\section*{Partition of Joule heat between two reservoirs}

\subsection*{Premises and conventions}

\begin{itemize}
\item Two large reservoirs, $L$ and $R$, have electrochemical potentials $\mu_L,\mu_R$ and a common temperature $\Theta$. The thermopower section adds a small temperature difference.
\item Electrons do not interact in the conductor and cross it elastically and coherently. The stationary state is considered.
\item Spin is degenerate. $\mathcal T(E)$ is the transmission for one spin, summed over modes, at the operating bias.
\item The electron charge is $-e$, with $e>0$. The bias is defined by $\mu_L-\mu_R=eV\equiv u$. The current $I$ is $e$ times the net electron rate from $L$ to $R$, so conventional current flows from $R$ to $L$ when $I>0$.
\item All energies, including $\mu_L$ and $\mu_R$, have one common zero and contain the electrostatic energy.
\item $Q_L$ and $Q_R$ are heats per unit time delivered to the reservoirs, counted after each reservoir has relaxed to its own equilibrium.
\end{itemize}

Let $\bar\mu=(\mu_L+\mu_R)/2$ and $x=E-\bar\mu$. With $f(x)=1/(e^{x/k\Theta}+1)$, the occupations are $f_L=f(x-u/2)$ and $f_R=f(x+u/2)$. Their difference is called $F(x)=f_L-f_R$.
Energy integrals run over all $x$, with $\mathcal T=0$ where no mode transmits. At large $|x|$, $\mathcal T$ is taken to grow no faster than a power of $|x|$. Since $F$ decays exponentially for $\Theta>0$, the integrals converge.

\subsection*{Heat carried by one electron}

Let $N_L(E)$ modes connect to $L$. Unitarity of the scattering matrix fixes two sums for $L$. All electrons arriving from $L$ are reflected or transmitted, so $\mathcal R_L+\mathcal T_{L\to R}=N_L$. The squared amplitudes into the outgoing modes of $L$ give $\mathcal R_L+\mathcal T_{R\to L}=N_L$. Hence both directions share one $\mathcal T(E)$.

Each mode and spin supplies electrons at the rate $f\,dE/h$ in an interval $dE$. The net rate from $L$ to $R$ is therefore
\begin{equation}
d\dot N=\frac{2}{h}\,\mathcal T(E)\,(f_L-f_R)\,dE .
\label{rate}
\end{equation}

For a reservoir of fixed volume, $dU=\Theta\,d\mathcal S+\mu\,dN$, where $\mathcal S$ is its entropy. The heat it receives is
\begin{equation}
\Theta\,d\mathcal S=dU-\mu\,dN .
\label{firstlaw}
\end{equation}
An electron leaving $L$ at energy $E$ has $dU=-E$ and $dN=-1$ there, so $L$ receives $\mu_L-E$. The same electron enters $R$ with $dU=E$ and $dN=1$, so $R$ receives $E-\mu_R$. Multiplication by (\ref{rate}) and integration give
\begin{equation}
Q_L=\frac{2}{h}\int(\mu_L-E)\,\mathcal T(E)\,(f_L-f_R)\,dE ,
\label{ql}
\end{equation}
\begin{equation}
Q_R=\frac{2}{h}\int(E-\mu_R)\,\mathcal T(E)\,(f_L-f_R)\,dE .
\label{qr}
\end{equation}

\subsection*{Sum and difference}

In the sum, $E$ cancels and the factor $\mu_L-\mu_R=eV$ leaves the integral:
\begin{equation}
Q_L+Q_R=eV\,\frac{2}{h}\int\mathcal T\,(f_L-f_R)\,dE=IV .
\label{sum}
\end{equation}
The whole electrical power appears as heat in the reservoirs. None is deposited in the conductor, because scattering there is elastic. The power is non-negative, since $u$ and $F$ have the same sign.

In the difference $\Delta\equiv Q_R-Q_L$, the weight is $2E-\mu_L-\mu_R=2x$:
\begin{equation}
\Delta=\frac{4}{h}\int x\,\mathcal T(\bar\mu+x)\,F(x)\,dx .
\label{delta}
\end{equation}
Therefore
\begin{equation}
Q_R=\frac{IV+\Delta}{2},\qquad Q_L=\frac{IV-\Delta}{2}.
\label{split}
\end{equation}

For $I\ne0$, define the mean energy of the net flow by $\langle x\rangle=\int x\mathcal T F\,dx/\int\mathcal T F\,dx$. Then $\Delta=2\langle x\rangle I/e$. The partition is thus set by the displacement of the mean transport energy from $\bar\mu$.

\subsection*{Equal halves for constant transmission}

From $f(-y)=1-f(y)$,
\begin{equation}
F(-x)=f(-x-u/2)-f(-x+u/2)=f(x-u/2)-f(x+u/2)=F(x).
\label{even}
\end{equation}
For constant $\mathcal T$ the integrand of (\ref{delta}) is odd, so $\Delta=0$ and
\begin{equation}
Q_L=Q_R=\frac{IV}{2}.
\label{half}
\end{equation}
This holds at any $\Theta$ and $V$ under the stated premises. The same argument covers every $\mathcal T$ that is even about $\bar\mu$.

For general $\mathcal T$, folding the negative half-axis onto the positive one gives
\begin{equation}
\Delta=\frac{4}{h}\int_0^\infty x\,\bigl[\mathcal T(\bar\mu+x)-\mathcal T(\bar\mu-x)\bigr]F(x)\,dx .
\label{fold}
\end{equation}
For $V>0$, $F\ge0$. If $\mathcal T$ increases with energy, the bracket is positive and $Q_R>Q_L$: the reservoir that receives the electrons takes the larger share.

\subsection*{Small bias: the Peltier term}

Let $\Theta>0$ and define $w(x)=-df/dx$. Integration of $w(x-s)$ over $s$ gives
\begin{equation}
F(x)=\int_{-u/2}^{u/2}w(x-s)\,ds .
\label{conv}
\end{equation}
Hence $F/u\to w(x)$ as $u\to0$. Take $\mathcal T$ to approach its zero-bias form, with $\bar\mu\to\mu$, so that the limit may be taken under the integrals. With
\begin{equation}
K_n=\int x^n\,\mathcal T(\mu+x)\,w(x)\,dx ,
\label{kn}
\end{equation}
the current and the heat difference are, to first order in $V$,
\begin{equation}
I=GV,\quad G=\frac{2e^2}{h}K_0,\qquad \Delta=\frac{4}{h}\,eV\,K_1 .
\label{linear}
\end{equation}

The thermopower $S$ expresses $K_1$ through a measurable coefficient. Heat $L$ by a small $\delta\Theta$ and leave the circuit open. Since $\partial f/\partial\Theta=(x/\Theta)\,w$ at fixed chemical potential, the current is
\begin{equation}
I=\frac{2e}{h}\left(eV K_0+\frac{\delta\Theta}{\Theta}K_1\right)=0 .
\label{open}
\end{equation}
With the sign convention that $S$ is negative when the hot end becomes electrically positive, $S=V/\delta\Theta$ at $I=0$. Indeed, $V$ is here the electrochemical voltage of the cold side $R$ relative to the hot side $L$. For $K_0\ne0$,
\begin{equation}
S=-\frac{K_1}{e\Theta K_0}.
\label{seebeck}
\end{equation}
Elimination of $K_1=-e\Theta S K_0$ from (\ref{linear}) yields
\begin{equation}
Q_R-Q_L=-2GS\Theta V,\qquad Q_L-Q_R=2GS\Theta V .
\label{peltier}
\end{equation}

The sum $IV$ is of second order in $V$, while the difference is of first order. Thus, to first order, $Q_L=GS\Theta V$ and $Q_R=-GS\Theta V$. If $S<0$, then $Q_L<0$ for sufficiently small $V>0$: the source of the electrons is cooled, although the total heat is positive.

\subsection*{Zero temperature: the cubic term}

At $\Theta=0$ and $V>0$, $F=1$ for $|x|<u/2$ and $F=0$ outside. Let $\mathcal T$ be linear in this window,
\begin{equation}
\mathcal T(\bar\mu+x)=\mathcal T_0+\mathcal T_1x,\qquad
\mathcal T_1=\left.\frac{d\mathcal T}{dE}\right|_{\bar\mu},
\label{tangent}
\end{equation}
where the derivative is taken at fixed bias. The odd powers of $x$ integrate to zero, and $\int_{-u/2}^{u/2}x^2dx=u^3/12$. Equations (\ref{ql}) and (\ref{qr}) become
\begin{equation}
Q_L=\frac{2}{h}\left(\frac{\mathcal T_0u^2}{2}-\frac{\mathcal T_1u^3}{12}\right),\qquad
Q_R=\frac{2}{h}\left(\frac{\mathcal T_0u^2}{2}+\frac{\mathcal T_1u^3}{12}\right).
\label{zeroheats}
\end{equation}
Subtraction gives
\begin{equation}
Q_R-Q_L=\frac{2}{h}\,\frac{d\mathcal T}{dE}\,\frac{(eV)^3}{6}.
\label{cubic}
\end{equation}

The share of $R$ is $1/2+\mathcal T_1u/(12\mathcal T_0)$. Transmission cannot be negative at either edge of the window, so $|\mathcal T_1|u/2\le\mathcal T_0$. For this linear law each reservoir therefore receives between one third and two thirds of the power.

\subsection*{Both terms together}

Now let $\Theta>0$ and replace $\mathcal T$ by its tangent (\ref{tangent}) under the integrals. The second moment of $F$ is required. With $z=x/k\Theta$, evenness of $w$ and one integration by parts,
\begin{equation}
\int x^2w\,dx=4(k\Theta)^2\int_0^\infty\frac{z\,dz}{e^z+1}.
\label{parts}
\end{equation}
Expansion in powers of $e^{-z}$ and termwise integration give
\begin{equation}
\int_0^\infty\frac{z\,dz}{e^z+1}=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12}.
\label{series}
\end{equation}
The second moment of $w$ is therefore $\pi^2(k\Theta)^2/3$. Its zeroth moment is 1 and its first moment is 0. Insert (\ref{conv}), set $x=y+s$, and integrate over $y$ first:
\begin{equation}
\int x^2F\,dx=\int_{-u/2}^{u/2}\left[\frac{\pi^2(k\Theta)^2}{3}+s^2\right]ds
=\frac{\pi^2(k\Theta)^2u}{3}+\frac{u^3}{12}.
\label{moment}
\end{equation}
In the same way $\int F\,dx=u$. Since $\int xF\,dx=0$,
\begin{equation}
IV=\frac{2}{h}\mathcal T_0(eV)^2,
\label{power}
\end{equation}
\begin{equation}
\Delta=\frac{4}{h}\mathcal T_1\left[\frac{(eV)^3}{12}+\frac{\pi^2(k\Theta)^2eV}{3}\right].
\label{combined}
\end{equation}

For $\Theta\to0$ the first term reproduces (\ref{cubic}). For $V\to0$ the second remains. The tangent gives $K_0=\mathcal T_0$ and $K_1=\pi^2(k\Theta)^2\mathcal T_1/3$, so this term equals $-2GS\Theta V$, in agreement with (\ref{peltier}).

\subsection*{Transmission of a planar tunnel junction}

Consider aluminium electrodes in the normal state, separated by an oxide layer of thickness $d$ and area $A$. The model assumes one free-electron mass $m$ in all three layers and conserved transverse momentum. The barrier edges lie $\phi$ above $\mu_L$ on the left and $\phi$ above $\mu_R$ on the right, with a linear profile between them. Its mean height is therefore $\phi$ above $\bar\mu$. The model uses this mean in the tunnelling exponent and sets the prefactor to 1. For longitudinal energy $\varepsilon<\phi$, measured from $\bar\mu$,
\begin{equation}
t(\varepsilon)=\exp\!\left[-\frac{2d}{\hbar}\sqrt{2m(\phi-\varepsilon)}\right].
\label{wkb}
\end{equation}

Transverse states of energy below $\varepsilon_\perp$ fill a disc of radius $k_\perp=\sqrt{2m\varepsilon_\perp}/\hbar$. Their number per spin is $A\pi k_\perp^2/(2\pi)^2=Am\varepsilon_\perp/(2\pi\hbar^2)$, for an area large enough to replace the sum by an integral. Let the higher of the two band bottoms lie $W$ below $\bar\mu$. Since $\varepsilon=x-\varepsilon_\perp$,
\begin{equation}
\mathcal T(\bar\mu+x)=\frac{Am}{2\pi\hbar^2}\int_{-W}^{x}t(\varepsilon)\,d\varepsilon .
\label{modes}
\end{equation}
Differentiation at $x=0$ gives
\begin{equation}
\mathcal T_1=\frac{Am}{2\pi\hbar^2}\,t(0).
\label{slope}
\end{equation}

For the value at $x=0$, put $c=2d\sqrt{2m}/\hbar$ and $s=\sqrt{\phi-\varepsilon}$, so that $d\varepsilon=-2s\,ds$. Since $\int 2s\,e^{-cs}ds=-(2/c^2)(1+cs)e^{-cs}$,
\begin{equation}
\mathcal T_0=\frac{Am}{\pi\hbar^2c^2}
\left[(1+cs_0)e^{-cs_0}-(1+cs_W)e^{-cs_W}\right],
\label{tzero}
\end{equation}
with $s_0=\sqrt{\phi}$ and $s_W=\sqrt{\phi+W}$. The transmission increases with energy, so by (\ref{fold}) the receiving electrode is heated more.

\subsection*{Numerical illustration}

Take $\Theta=$ 77 K and $V=$ 100 mV. The assumed model parameters are $d=$ 1 nm, $\phi=$ 2 eV, $W=$ 10 eV and a square area of side 1000 nm; $m$ is set to the free-electron mass.

Equations (\ref{tzero}) and (\ref{slope}) give $\mathcal T_0=$ 0.314 and $\mathcal T_1=$ 1.06 per eV. From (\ref{power}), the current is 2430 nA and the total power is 243 nW.

In (\ref{combined}), the cubic term contributes 13.7 nW and the thermal term 2.39 nW. Their sum is $\Delta=$ 16.1 nW, corresponding to a mean transport energy 3.31 meV above $\bar\mu$. Equation (\ref{split}) then yields
\begin{itemize}
\item source of electrons: $Q_L=$ 114 nW, or 46.7 \% of the power;
\item receiver of electrons: $Q_R=$ 130 nW, or 53.3 \% of the power.
\end{itemize}

Direct integration of (\ref{ql}) and (\ref{qr}) with the full energy dependence (\ref{modes}) gives $Q_L=$ 114 nW and $Q_R=$ 130 nW. Each tangent result agrees with its integral within 1 \%.

The heat difference $\Delta$ follows the linear thermal term at low voltage and approaches the cubic term at high voltage; the two terms are equal at $eV=2\pi k\Theta$, here $V=$ 41.7 mV. The curves show (\ref{combined}) and its two terms against $V$ on logarithmic axes, with $\Theta=$ 77 K, $d=$ 1 nm, $\phi=$ 2 eV, $W=$ 10 eV and the side of 1000 nm held fixed.

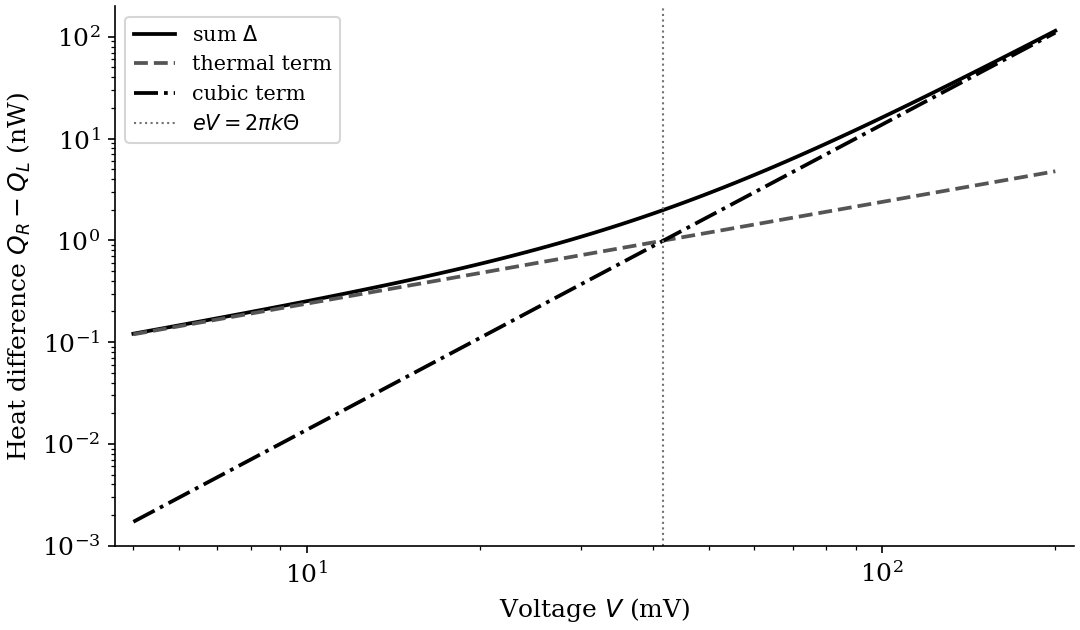

